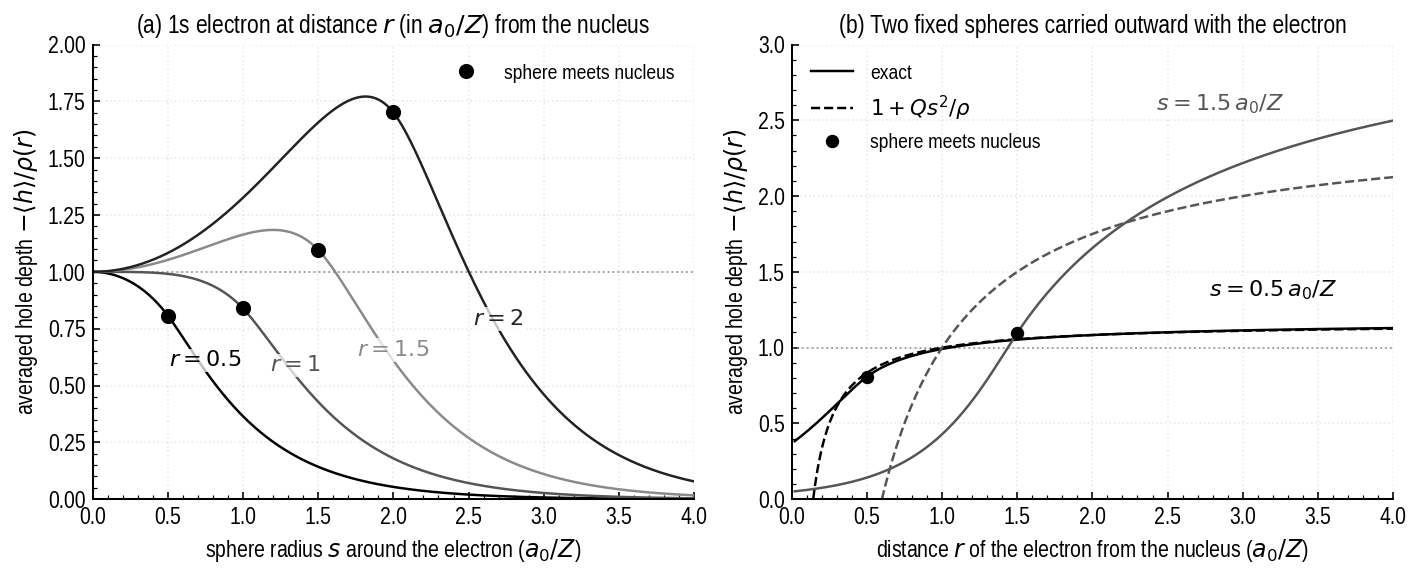

Following the 1s electron outward in (b), with the grey sphere, $s=1.5$, around it. Lengths are in $a_0/Z$. With only one electron, the exchange hole $h$ is minus the density $\rho$, so the plotted depth is the density averaged over the sphere, divided by the density at the electron.

Past the dot the nucleus is outside the sphere. The solid grey curve starts below the dashed one, which keeps only the $s^2$ term (coefficient $Q$), then climbs through it and stays above. So there is one distance at which the truncated expansion is exactly right. Why there?

Suspicion: the $s^4$ term changes sign. As long as the sphere doesn't reach the nucleus, the average is a series in repeated Laplacians,

$$-\frac{\langle h\rangle}{\rho}=\sum_{n\ge0}\frac{s^{2n}}{(2n+1)!}\frac{\nabla^{2n}\rho}{\rho},$$

and for $\rho\propto e^{-2r}$ this becomes

$$-\frac{\langle h\rangle}{\rho}=\sum_{n\ge0}c_n\left(1-\frac nr\right),\qquad c_n=\frac{(2s)^{2n}}{(2n+1)!}.$$

Each order has its own sign change: $s^2$ at $r=1$, $s^4$ at $r=2$, $s^6$ at $r=3$. As the electron moves out, the terms turn positive one after another.

The $s^4$ term alone would put the crossing at exactly 2. On the figure it sits a little to the right, so the higher orders must be pulling. The omitted terms add up to zero when

$$r=\frac{\sum_{n\ge2}n\,c_n}{\sum_{n\ge2}c_n},$$

a weighted mean of 2, 3, 4, … For $s=1.5$ the first three weights are 0.675, 0.145 and 0.018:

$$r\approx\frac{1.350+0.435+0.072}{0.838}=2.2 .$$

Dropped a vertical from the grey crossing to the axis. It lands there.

For the black sphere, $s=0.5$, two weights are enough, $1/120$ and $1/5040$, in the ratio 42:1. The mean is $(84+3)/43=2.02$. That crossing must exist too, but the black pair runs too close together to show it.

So the grey crossing is a cancellation: a positive $s^4$ term against negative higher ones. It doesn't mean that the sphere is small. The height of the crossing says the same: read how far above 1 it lies, and all of that excess comes from the "small" $s^2$ correction.

Carried on to $r=4$, the electron has the $s^4$ and $s^6$ terms both positive, and $s^8$ just at its zero. They add $0.675\times\tfrac12+0.145\times\tfrac14\approx0.37$, which is the gap between the grey curves at the right edge.

Note to self: when testing a short-range expansion of the hole, vary $s$ at fixed $r$. A single good match near $r=2$ proves very little.